\section{Second-layer nucleation with an edge barrier}

Growth is smooth when first-layer islands coalesce before a second-layer island forms on top of them. It is re-entrant when cooling first spoils this order of events and further cooling restores it. The problems below show that a strong extra barrier at the island edge does not produce the restoring branch as long as adatoms on top of the islands are rare, and they find what a second descent path must do to produce it.

\paragraph{Conventions.} Lengths are in units of the square root of the area per surface site. The flux $F$ is in atoms per site and second, so the coverage is $\theta=Ft$. The diffusion coefficient is $D=D_0e^{-E_d/kT}$ in site areas per second. Islands are compact equal discs of radius $R$. Nothing desorbs, no atom climbs an edge, and two adatoms that meet form an immobile, stable nucleus (critical size one). An island carrying a second-layer nucleus is called capped.

\subsection*{Problem 1. How long does an atom stay on an island?}

An adatom next to the edge hops outwards at the terrace rate reduced by $e^{-E_s/kT}$, where $E_s>0$ is the extra edge barrier. The prefactors are equal and the spacing of atomic rows is taken as one unit of length. Find the mean residence time $\tau$ of an atom deposited at a random place on the island.

\paragraph{Solution.} With unit row spacing, the hop rate along the edge normal equals $D$. The current per unit edge length is therefore $De^{-E_s/kT}n(R)$, where $n$ is the adatom density. Equating it to the diffusion current gives
\begin{equation}
-D\,n'(R)=\frac{D}{l}\,n(R),\qquad l=e^{E_s/kT}.
\label{eq:edge}
\end{equation}
The steady density obeys $D(n''+n'/r)=-F$. The solution that is regular at the centre and satisfies \eqref{eq:edge} is
\begin{equation}
n(r)=\frac{F(R^2-r^2)}{4D}+\frac{FRl}{2D}.
\end{equation}
In a steady state the mean number of atoms on the island is the arrival rate $\pi R^2F$ times $\tau$. Integrating $n$ over the disc and dividing by $\pi R^2F$ gives
\begin{equation}
\tau=\frac{R^2}{8D}+\frac{Rl}{2D}\;\longrightarrow\;\frac{Rl}{2D}\qquad(l\gg R).
\label{eq:tau}
\end{equation}
The limit $l\gg R$ is the strong-barrier regime. The density is then uniform to leading order, and an atom escapes at the constant rate $1/\tau$.

\subsection*{Problem 2. At what rate does an island become capped?}

Atoms land on the island at rate $A=\pi R^2F$. Find the capping rate $\omega$ for a strong barrier.

\paragraph{Solution.} For fixed $R$, the time two atoms need to meet does not depend on $l$, while their escape time grows in proportion to $l$. As $l/R\to\infty$, two atoms present together therefore meet with probability one. Capping thus happens when an atom lands while another is still present.

Let $T_0$ and $T_1$ be the mean times to capping from an island with zero and one adatom. The next event gives
\begin{equation}
T_0=\frac1A+T_1,\qquad
T_1=\frac{1}{A+1/\tau}+\frac{1/\tau}{A+1/\tau}\,T_0 .
\end{equation}
Elimination of $T_1$ yields
\begin{equation}
\frac{1}{T_0}=\frac{A^2\tau}{1+2u},\qquad u=A\tau .
\label{eq:rate}
\end{equation}
Each visit of an atom to the island ends in capping with probability $u/(1+u)$. For $u\ll1$ many independent visits precede capping, so the waiting time is exponential to leading order, with rate
\begin{equation}
\omega=A^2\tau=\frac{\pi^2F^2R^5l}{2D}.
\label{eq:omega}
\end{equation}
The rate is linear in $l$.

\subsection*{Problem 3. How far apart are the islands?}

Let $N$ be the number of first-layer islands per site and $L=N^{-1/2}$ their spacing. Take constant capture numbers $\sigma_1$ for adatoms and $\sigma_x$ for islands. Nucleation between the islands ends at a fixed small coverage $\theta_n$. Find $L$.

\paragraph{Solution.} Let $n_1$ be the adatom density between the islands. When capture by islands balances deposition, $F=\sigma_xDn_1N$. Nucleation then proceeds as
\begin{equation}
\frac{dN}{dt}=\sigma_1Dn_1^2=\frac{\sigma_1F^2}{\sigma_x^2DN^2}.
\end{equation}
Integration from $N=0$ up to $t=\theta_n/F$ gives
\begin{equation}
N=\eta\left(\frac FD\right)^{1/3},\qquad
\eta=\left(\frac{3\sigma_1\theta_n}{\sigma_x^2}\right)^{1/3},\qquad
L=\eta^{-1/2}\left(\frac DF\right)^{1/6}.
\label{eq:L}
\end{equation}
The constant $\eta$ does not depend on temperature under these premises.

\subsection*{Problem 4. How much capping rate accumulates before coalescence?}

After nucleation has ended, each island collects the atoms deposited on an area $L^2$. Take this growth law from $\theta=0$ onwards. Find the accumulated capping rate $\Lambda(\theta)$ and the coverage $\theta_{1/2}$ at which half of the islands are capped.

\paragraph{Solution.} The island area is $\pi R^2=L^2\theta$, so $A=FL^2\theta$. With $dt=d\theta/F$ and \eqref{eq:omega},
\begin{equation}
\Lambda(\theta)=\int_0^\theta\frac{\omega}{F}\,d\theta'
=\frac{F\,l\,L^5}{7\sqrt\pi\,D}\,\theta^{7/2}.
\label{eq:lam1}
\end{equation}
Inserting \eqref{eq:L} gives two equivalent forms:
\begin{equation}
\Lambda(\theta)=\frac{\theta^{7/2}}{7\sqrt\pi\,\eta^{5/2}}\;l\left(\frac FD\right)^{1/6}
=\frac{\theta^{7/2}}{7\sqrt\pi\,\eta^{3}}\;\frac lL .
\label{eq:lam2}
\end{equation}
$\Lambda$ is the number of nuclei per island that would be expected if the rate for an uncapped island continued to apply. The probability that an island is still uncapped is $e^{-\Lambda}$. If coalescence occurs at coverage $\theta_x$ and $\Lambda_x=\Lambda(\theta_x)$, setting this probability to one half gives
\begin{equation}
\theta_{1/2}=\theta_x\left(\frac{\ln2}{\Lambda_x}\right)^{2/7}.
\label{eq:half}
\end{equation}
Smoother growth means a smaller $\Lambda_x$ and a larger $\theta_{1/2}$.

\subsection*{Problem 5. What does cooling do?}

Keep $F$, $\theta_x$ and $\eta$ fixed, and let $\beta=1/kT$. Find the temperature dependence of $\Lambda_x$ and check whether the premises survive cooling.

\paragraph{Solution.} Since $l=e^{\beta E_s}$ and $D^{-1/6}\propto e^{\beta E_d/6}$,
\begin{equation}
\Lambda_x\propto\exp\!\left(\frac{E_s+E_d/6}{kT}\right),\qquad
\frac{d\ln\Lambda_x}{d\beta}=E_s+\frac{E_d}{6}>0 .
\label{eq:slope}
\end{equation}
Cooling raises $\Lambda_x$ and lowers $\theta_{1/2}$. As long as $l\gg R$ and $u\ll1$, there is no turning point, hence no re-entrance.

Two conditions were used.
\begin{itemize}
\item \emph{Strong barrier, $l\gg R$.} At coalescence $R_x=L\sqrt{\theta_x/\pi}$, so $l/R_x$ is proportional to $l/L$ and has the same slope as $\Lambda_x$. Cooling strengthens this condition.
\item \emph{Rare occupation, $u\ll1$.} From \eqref{eq:tau} and \eqref{eq:lam1},
\begin{equation}
u(\theta)=\frac{F\,l\,L^3\theta^{3/2}}{2\sqrt\pi\,D}=\frac{7\,\Lambda(\theta)}{2L^2\theta^2}.
\label{eq:u}
\end{equation}
At fixed coverage $d\ln u/d\beta=E_s+E_d/2$. Cooling weakens this condition, which sets the lower end of the temperature range covered by \eqref{eq:slope}.
\end{itemize}

\subsection*{Problem 6. What would a second descent path have to do?}

Let atoms leave through several parallel paths spread evenly along the edge, with weights $g_j$ and extra barriers $\epsilon_j$ relative to terrace hopping. Arrival on the islands and their spacing stay as before, and the resulting $l$ still satisfies $l\gg R$. When can $\Lambda_x$ fall on cooling?

\paragraph{Solution.} Currents through parallel paths add, so \eqref{eq:edge} holds with
\begin{equation}
\frac1l=\sum_jg_je^{-\beta\epsilon_j}.
\end{equation}
Let $p_j=l\,g_je^{-\beta\epsilon_j}$ be the share of atoms that descend by path $j$. Differentiation gives
\begin{equation}
\frac{d\ln\Lambda_x}{d\beta}=\sum_jp_j\left(\epsilon_j-\frac{d\ln g_j}{d\beta}\right)+\frac{E_d}{6}.
\label{eq:paths}
\end{equation}
If all weights are constant and all $\epsilon_j\ge0$, the slope is positive. Adding an easier path of this kind lowers $\Lambda_x$ at each temperature but does not reverse its trend. With these arrival and spacing laws, a reversal needs a negative right-hand side. There are two ways to reach it:
\begin{itemize}
\item a path whose descent barrier lies below the terrace barrier by more than $E_d/6$ and which carries enough of the traffic;
\item a weight $g_j$ that grows on cooling so strongly that its contribution $-p_j\,d\ln g_j/d\beta$ outweighs the sum of all other terms.
\end{itemize}

\subsection*{Problem 7. Application to a model fcc(111) metal surface}

Consider a model surface of the Cu(111) kind. Its parameters are assumed, and the results belong to the model: $E_d=$ 0.10 eV, $E_s=$ 0.12 eV, $D_0=$ 10¹² site areas per second, $\eta=$ 0.2 and $\theta_x=$ 0.5. The flux is 0.01 monolayers per second. Compare growth at 180 K, 165 K and 150 K. Then find how much of the descent a new path must carry at 150 K to bring $\Lambda_x$ back to its value at 180 K.

\paragraph{Solution.} Equations \eqref{eq:edge}, \eqref{eq:L}, \eqref{eq:lam2}, \eqref{eq:half} and \eqref{eq:u} give the following values, with $u_x=u(\theta_x)$.

\begin{center}
\begin{tabular}{lllllll}
\hline
$T$ (K) & $L$ & $l$ & $l/R_x$ & $\Lambda_x$ & $\theta_{1/2}$ & $u_x$\\
\hline
180 & 165 & 2290 & 34.9 & 12.4 & 0.219 & 0.00641\\
165 & 149 & 4630 & 77.7 & 27.6 & 0.174 & 0.0174\\
150 & 133 & 1.08 × 10⁴ & 203 & 72.2 & 0.133 & 0.0574\\
\hline
\end{tabular}
\end{center}

In all three rows $l/R_x$ exceeds 30 and $u_x$ is below one tenth. Cooling raises $\Lambda_x$ at each step, and half of the islands are capped at an ever smaller coverage. The effective energy in \eqref{eq:slope} is 0.137 eV.

The factor $1/(1+2u)$ in \eqref{eq:rate} can be bounded. Since $u$ grows with coverage, keeping this factor places the accumulated rate between $\Lambda_x/(1+2u_x)$ and $\Lambda_x$. At 150 K the lower bound is 64.8, which is still above the value of $\Lambda_x$ at 165 K. The correction therefore does not reverse the trend.

The accumulated capping rate at coalescence is plotted against temperature as $\Lambda_x$ and as its lower bound $\Lambda_x/(1+2u_x)$, with the flux fixed at 0.01 monolayers per second, $\theta_x=$ 0.5 and the other model parameters as above. Both curves rise on cooling over the whole range, without a turning point. The gap between them widens towards low temperature, where a second atom more often lands while the first is still present.

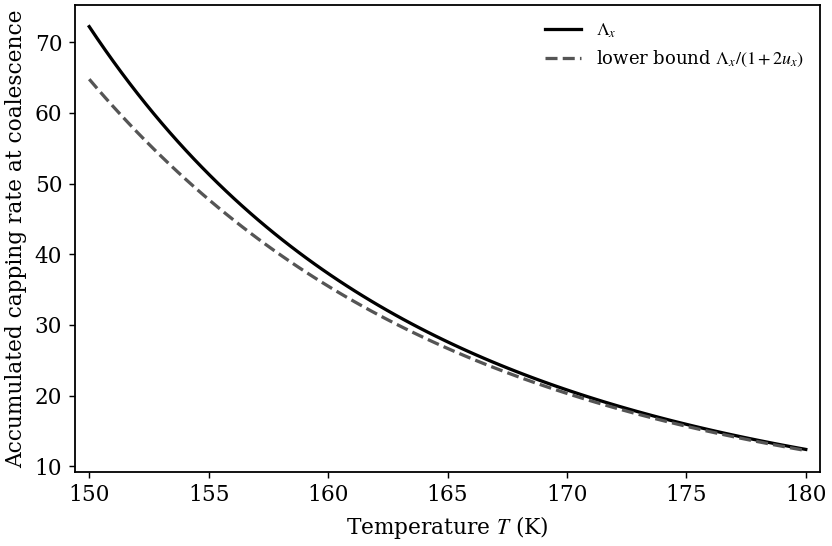

For the second question, \eqref{eq:lam2} shows that equal $\Lambda_x$ means equal $l/L$. The new path must reduce $l$ at 150 K to
\begin{equation}
l_{\mathrm{eff}}(T_3)=l(T_1)\,\frac{L(T_3)}{L(T_1)},
\end{equation}
where $T_1$ and $T_3$ are the highest and lowest temperatures of the table. This gives $l_{\mathrm{eff}}=$ 1850. The old path contributes $1/l$ to the total $1/l_{\mathrm{eff}}$, so the new path carries the share $1-l_{\mathrm{eff}}/l$, which is 82.8 percent of all descents. If the new path is inactive at 180 K, a larger share at 150 K makes growth there smoother than at 180 K.

\paragraph{Result.} For compact islands, critical size one, $l\gg R$ and $u\ll1$, the accumulated capping rate $\Lambda_x$ up to coalescence scales as $l(F/D)^{1/6}$ and rises on cooling as $\exp[(E_s+E_d/6)/kT]$. The edge barrier alone gives no re-entrant smooth growth in this range. With the same arrival and spacing laws, re-entrance requires descent that becomes easier relative to terrace diffusion as the temperature falls, strongly enough to make \eqref{eq:paths} negative.